## Bulk recovery of defects and the square-root flux law

Silicon is etched by a constant flux of F atoms while energetic F⁺ ions arrive with flux $\Gamma_i$. Each ion leaves $g$ defects that survive the collision cascade. The etch rate $v>0$ is the thickness removed per unit time, $D(z)$ is the number of defects per volume at depth $z$ below the moving surface, and

$$v=v_0+K\,D(0).$$

Here $v_0$ is the rate without ions and $K$ measures the enhancement by defects. Both are constants at fixed F-atom flux and temperature. The surface is planar, the defects are immobile, and the etching is steady. The assumption examined here is that defects vanish only when the receding surface reaches them.

### Where the assumption enters

Let $f(z)$ be the depth distribution of the created defects, with $\int_0^\infty f\,dz=1$. In the frame of the surface, the solid moves towards $z=0$ with speed $v$. If the surface is the only sink, the steady balance at depth $z$ is

$$0=v\frac{dD}{dz}+g\Gamma_i f(z).$$

Integration from $0$ to $\infty$, with $D(\infty)=0$, gives

$$vD(0)=g\Gamma_i .$$

This is the step that uses the assumption: every surviving defect reaches the surface, whatever its initial depth, so $f$ drops out. With $S=Kg\Gamma_i$, the rate law becomes $v^2-v_0v-S=0$. Its positive root is

$$v_1=\frac{v_0+\sqrt{v_0^2+4S}}{2}.$$

For $S\gg v_0^2$ this tends to $\sqrt S$, hence to a rate proportional to $\sqrt{\Gamma_i}$.

### Dropping the assumption

Now let each defect also recover in the bulk, with probability $1/\tau$ per unit time. The balance gains a loss term:

$$0=v\frac{dD}{dz}+g\Gamma_i f(z)-\frac{D}{\tau}.$$

Multiplication by $e^{-z/(v\tau)}$ turns the two terms in $D$ into a total derivative,

$$v\frac{d}{dz}\left[D\,e^{-z/(v\tau)}\right]=-g\Gamma_i f(z)\,e^{-z/(v\tau)},$$

and integration over all depths yields

$$D(0)=\frac{g\Gamma_i}{v}\,P(v),\qquad P(v)=\int_0^\infty f(z)\,e^{-z/(v\tau)}\,dz .$$

The factor $P$ is the fraction of defects that reach the surface. A defect created at depth $z$ waits a time $z/v$ for the surface and survives that wait with probability $e^{-z/(v\tau)}$. The depth distribution therefore no longer drops out.

Let $\bar z$ and $\overline{z^2}$ be the first two moments of $f$, both finite. Since $1-x\le e^{-x}\le 1-x+x^2/2$ for $x\ge0$,

$$1-\frac{\bar z}{v\tau}\;\le\;P(v)\;\le\;1-\frac{\bar z}{v\tau}+\frac{\overline{z^2}}{2v^2\tau^2}.$$

To first order in $1/\tau$, the mean depth is thus the one property of $f$ that matters. It combines with the lifetime into a recovery speed

$$u=\frac{\bar z}{\tau}.$$

The rate equation to this order is

$$v^2-v_0v=S\left(1-\frac{u}{v}\right).$$

Set $v=v_1+\delta$ and keep terms linear in $\delta$ and $u$. The left side changes by $(2v_1-v_0)\delta$ and the right side by $-Su/v_1$. Because $S=v_1(v_1-v_0)$,

$$\boxed{\;\delta=-n\,u,\qquad n=\frac{v_1-v_0}{2v_1-v_0}\;}$$

The factor $n$ has a direct meaning. Differentiating $v_1^2-v_0v_1=S$ gives $dv_1/dS=1/(2v_1-v_0)$, so that

$$\frac{d\ln v_1}{d\ln\Gamma_i}=\frac{S}{v_1(2v_1-v_0)}=n .$$

Recovery acts like a reduction of the ion flux by the fraction $u/v_1$, and the etch rate responds with the logarithmic slope $n$ of the uncorrected law.

### Consequences for the flux dependence

The relative loss of rate is

$$\frac{|\delta|}{v_1}=\frac{u}{v_0}\,\frac{x-1}{x(2x-1)},\qquad x=\frac{v_1}{v_0}.$$

It vanishes at $x=1$, where there is no enhancement, and as $x\to\infty$, where the surface overtakes the defects before they recover. Setting the derivative to zero gives $2x^2-4x+1=0$. The root with $x>1$ is $x=1+1/\sqrt2$, and there

$$\left(\frac{|\delta|}{v_1}\right)_{\max}=(3-2\sqrt2)\,\frac{u}{v_0},\qquad S=\frac{1+\sqrt2}{2}\,v_0^2 .$$

At strong enhancement $n\to1/2$. Expanding $v_1$ as well gives

$$v=\sqrt S+\frac{v_0-u}{2}+O\!\left(S^{-1/2}\right),$$

$$\frac{d\ln v}{d\ln\Gamma_i}=\frac12-\frac{v_0-u}{4\sqrt S}+O\!\left(S^{-1}\right).$$

The square-root scaling survives as the limit of large flux. Recovery subtracts a constant $u/2$ from the rate in that limit, and it raises the logarithmic slope, whereas $v_0$ lowers it.

### Size in a model of silicon under F and F⁺

The following parameters are assumed and define a model of the silicon surface: $v_0$ = 1 nm/s, $K$ = 2 × 10⁻²⁸ cm⁴/s, $g$ = 5 and $\tau$ = 5 s. The depth distribution is also assumed,

$$f(z)=\frac{z}{b^2}\,e^{-z/b},\qquad \bar z=2b,\qquad \overline{z^2}=6b^2,$$

with $b$ = 1 nm. The recovery speed is then $u$ = 0.400 nm/s.

At an ion flux of 2 × 10¹⁴ cm⁻² s⁻¹ the uncorrected law gives $v_1$ = 5 nm/s and $n$ = 0.444. The correction is $\delta$ = −0.178 nm/s, a loss of 3.56 % of the etch rate.

For this $f$ the surviving fraction has a closed form, $P=(1+b/(v\tau))^{-2}$, and the rate equation without expansion in $1/\tau$ is

$$v=v_0+\frac{S\,v}{(v+b/\tau)^2}.$$

Its right side exceeds $v_0$ and decreases with $v$ for $v>b/\tau$. Since $b/\tau<v_0$ in the model, there is one solution. The last column of the table lists it.

| $\Gamma_i$ (cm⁻² s⁻¹) | $v_1$ (nm/s) | $\delta$ (nm/s) | $\lvert\delta\rvert/v_1$ (%) | $v_1+\delta$ (nm/s) | full $v$ (nm/s) |
|---|---|---|---|---|---|
| 5 × 10¹³ | 2.79 | −0.156 | 5.60 | 2.63 | 2.64 |
| 2 × 10¹⁴ | 5 | −0.178 | 3.56 | 4.82 | 4.82 |
| 8 × 10¹⁴ | 9.46 | −0.189 | 2.00 | 9.27 | 9.27 |

From the first row to the last, the absolute correction grows while the relative one falls. All three fluxes lie above the flux of greatest relative loss, which is 1.21 × 10¹³ cm⁻² s⁻¹. At that flux the first-order loss is 6.86 %, and the full equation gives 6.45 %.

Expanding the rate equation to first order in $1/\tau$ gave the relative loss $|\delta|/v_1$, which is plotted here against the ion flux together with the loss from the full equation, at fixed $v_0$ = 1 nm/s, $K$ = 2 × 10⁻²⁸ cm⁴/s, $g$ = 5, $\tau$ = 5 s and $b$ = 1 nm. Both losses rise from small values at low flux, pass through a maximum and fall again at high flux. The first-order result overestimates the loss around the maximum, and the two curves merge as the flux grows.

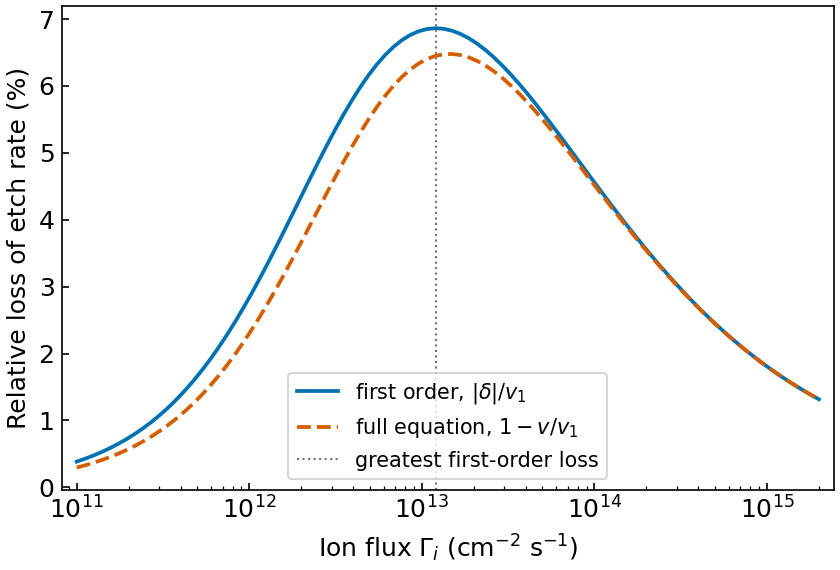

These percentages belong to the assumed parameters. For another lifetime or mean depth, the first-order correction scales as $\bar z/\tau$ at fixed $v_0$ and $S$.